# Minimum miscut for a pit-free step-terrace finish

**Lecturer:** A polished crystal surface is slightly tilted from a crystal plane. Flat terraces of width $w$ are separated by steps of height $h$. Let $\theta$, with $0<\theta<90^\circ$, be the miscut: the angle between the terrace normal and the normal of the mean surface. We measure $w$ along the terrace and $h$ perpendicular to it. I assume the following.

1. The steps are straight, parallel and equally spaced, and all descend in the same direction.
2. Polishing moves every step uphill at the same constant speed $v$, measured along the terrace. Each passage removes one layer of thickness $h$.
3. Pits nucleate on the terraces independently of one another, at a constant mean rate $J$ per area and time.
4. A pit is one layer deep. Until the next step arrives, it stays so small compared with $w$ that we count it as a point. It does not alter the step motion.

**Student:** Does the next step really erase a pit?

**Lecturer:** Yes, by premises 2 and 4. The pit is a hole in one layer, and the step removes that layer. The pit's floor is level with the new terrace, so no hole remains.

## Geometry and exposure time

**Student:** Where does the miscut enter?

**Lecturer:** Through the terrace width. Moving a distance $w$ along the terrace direction lowers the surface by one step height $h$. The mean slope relative to the terraces is therefore

$$\tan\theta=\frac{h}{w},\qquad w=\frac{h}{\tan\theta}.$$

Successive steps are a distance $w$ apart and move at speed $v$. A fixed point is therefore passed by a step once every

$$\tau=\frac{w}{v}.$$

This is how long each point of a layer lies exposed.

## Counting the pits

**Student:** Different points are uncovered at different times. Can you simply multiply by $\tau$?

**Lecturer:** Let us integrate. Take a fixed square with sides $w$, with $x$ pointing uphill and $y$ along the steps. A step crosses $x=0$ at time zero. It uncovers position $x$ at $t=x/v$, and the next step removes the new layer there at $t=(x+w)/v$. The expected number of pits nucleated in this layer within the square is

$$\mu=\int_0^w\!dy\int_0^w\!dx\int_{x/v}^{(x+w)/v}\!J\,dt
=\int_0^w\!dy\int_0^w\!dx\,\frac{Jw}{v}
=\frac{Jw^3}{v}.$$

The delay $x/v$ shifts both limits equally, so it cancels.

**Student:** If I photograph one terrace, would I count $\mu$ pits?

**Lecturer:** On average you would count half as many. At a distance $s$ downhill from the foot of the upper step, the terrace has been exposed for $s/v$. The mean pit density there is $Js/v$. A terrace piece of length $w$ along the step then holds

$$\int_0^w \frac{Js}{v}\,w\,ds=\frac{Jw^3}{2v}=\frac{\mu}{2}$$

pits on average. The photograph counts pits present at one instant, whereas $\mu$ counts all nucleations during a layer's full exposure. I use $\mu$ for the criterion.

## The minimum miscut

**Student:** Why a square? A longer piece of terrace would collect more pits.

**Lecturer:** The square sets the convention for "pit-free". On a strip of width $w$ and length $L$ along the step, the expected count per exposure is $Jw^2L/v$. One expected nucleation thus corresponds to the length

$$\ell=\frac{v}{Jw^2}.$$

I call the finish pit-free on the terrace scale when $\ell>w$. This is equivalent to $Jw^3/v<1$, or $\mu<1$.

Now substitute the terrace width:

$$\frac{J}{v}\left(\frac{h}{\tan\theta}\right)^3<1
\quad\Longleftrightarrow\quad
\tan^3\theta>\frac{h^3J}{v}.$$

All quantities are positive and the cube root is increasing, so

$$\boxed{\tan\theta>h\left(\frac{J}{v}\right)^{1/3}}$$

The tangent also increases over our range of angles. The limiting miscut is therefore

$$\theta_{\min}=\arctan\!\left[h\left(\frac{J}{v}\right)^{1/3}\right].$$

The units agree: $J/v$ is an inverse volume, its cube root is an inverse length, and multiplication by $h$ gives a pure number.

## What "pit-free" promises

**Student:** An expected count below one is not a count of zero.

**Lecturer:** Correct, so let us find the probability of zero. Divide the exposure region in space and time into $n$ equal cells. For large $n$, each cell is empty with probability $1-\mu/n$, up to terms that vanish faster than $1/n$. The cells are independent, so

$$P_0=\lim_{n\to\infty}\left(1-\frac{\mu}{n}\right)^n=e^{-\mu}.$$

At the limiting miscut, $\mu=1$ and $P_0=e^{-1}$. If you demand $P_0\ge q$, with $0<q<1$, you need $\mu\le\ln(1/q)$, and hence

$$\tan\theta\ge h\left[\frac{J}{v\ln(1/q)}\right]^{1/3}.$$

**Student:** And if I want a whole inspection field of area $A$ to be clean?

**Lecturer:** Every point is exposed for $w/v$, so the expected count in a fixed field is $JAw/v$. Keeping that below one requires

$$\tan\theta>\frac{hJA}{v}.$$

The boxed result concerns a square whose side is the terrace width. It makes no promise about a fixed larger field.

## When the removal rate is held fixed

**Student:** A larger miscut gives more steps. If my polisher removes material at a fixed rate, each step must slow down. Does that spoil the argument?

**Lecturer:** It changes the exponent. Let $R$ be the removal rate measured along the terrace normal. One layer $h$ disappears every $w/v$, so

$$R=\frac{h}{w/v}=v\tan\theta.$$

Pits do not change this rate: they remove part of a layer early, and the step removes the rest of that same layer. With $v=R/\tan\theta$,

$$\mu=\frac{J}{v}\frac{h^3}{\tan^3\theta}
=\frac{Jh^3}{R\tan^2\theta}.$$

For constant $J$ and $R$, the condition $\mu<1$ becomes

$$\tan\theta>\sqrt{\frac{Jh^3}{R}}.$$

More miscut still helps, but $\mu$ now falls as $1/\tan^2\theta$ instead of $1/\tan^3\theta$. The boxed formula in closed form takes $J$ and $v$ as independent of $\theta$.

## Illustration: c-plane sapphire

**Student:** Put in numbers for a colloidal silica finish.

**Lecturer:** The compiled lattice constant of corundum is $c=$ 12.991 Å (Lallet 2009, room temperature presumed). For the model, I assume 6 equal steps per lattice constant $c$, so

$$h=\frac{c}{6},$$

which gives $h=$ 0.217 nm. I also assume a pit nucleation rate $J=$ 10⁹ cm⁻² s⁻¹ and a step speed $v=$ 100 nm/s.

The largest terrace width allowed by $\mu<1$ is approached at

$$w_{\max}=\left(\frac{v}{J}\right)^{1/3},$$

or 215 nm. The limiting miscut is

$$\theta_{\min}=\arctan\!\left(\frac{h}{w_{\max}}\right),$$

or 0.0576°. At this angle the removal rate $v\tan\theta_{\min}$ is 0.100 nm/s.

**Student:** My wafer has a miscut of 0.1°. Does it pass?

**Lecturer:** In this model, yes. Its terraces are 124 nm wide. At the assumed step speed, $\mu=$ 0.191, and the probability of no nucleation in a terrace square during one exposure is 0.826.

**Student:** What if I hold the removal rate at the value you found for the limiting miscut?

**Lecturer:** Then the steps on your wafer slow to 57.6 nm/s and $\mu$ becomes 0.332. This is larger than before, but still below one.

**Student:** And if I insist on a probability of 0.9 for a clean square, at the original step speed?

**Lecturer:** Then the required miscut is 0.122°. Your wafer meets the boxed criterion but fails this stricter one. These angles and probabilities belong to the model with the assumed $J$, $v$ and step height.

The two curves cross at $\mu=1$, exactly at the limiting miscut, and beyond it the curve for fixed step speed lies lower. They show $\mu$ against $\theta$ for $h=$ 0.217 nm and $J=$ 10⁹ cm⁻² s⁻¹, with either $v$ held at 100 nm/s or $R$ held at 0.100 nm/s. To get down to the stricter limit $\mu=\ln(1/q)$, drawn for $q=$ 0.9, you need a larger miscut at fixed removal rate than at fixed step speed.

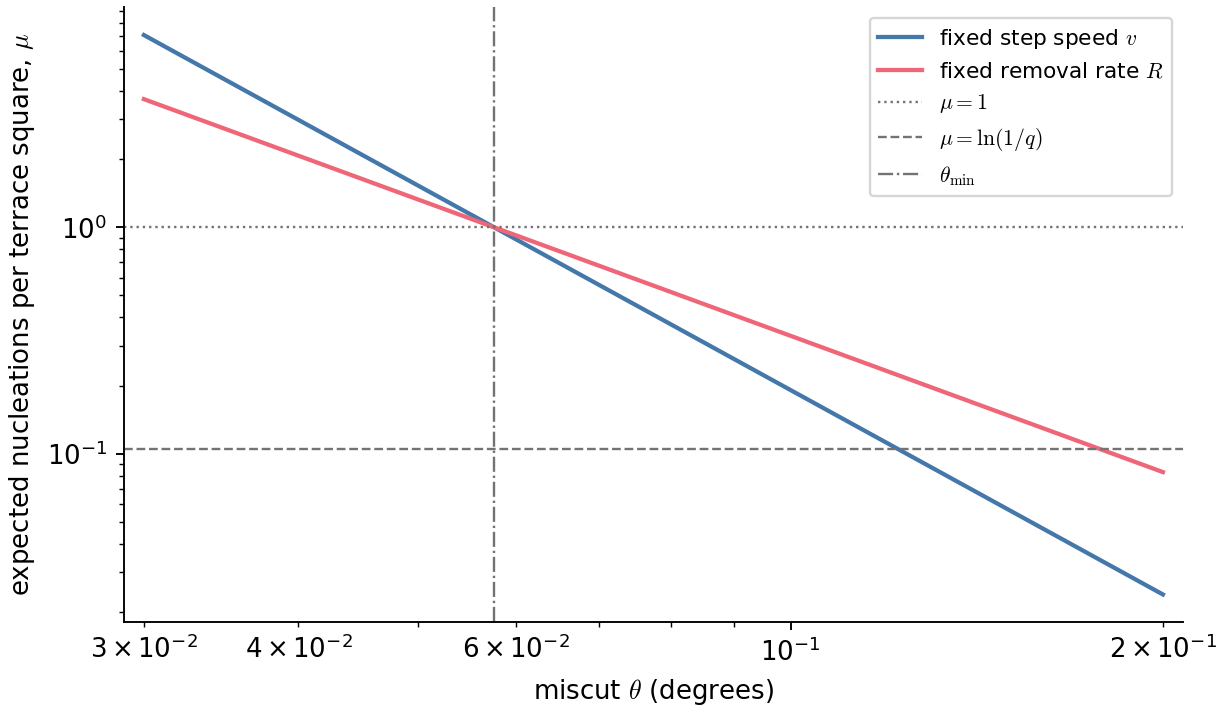

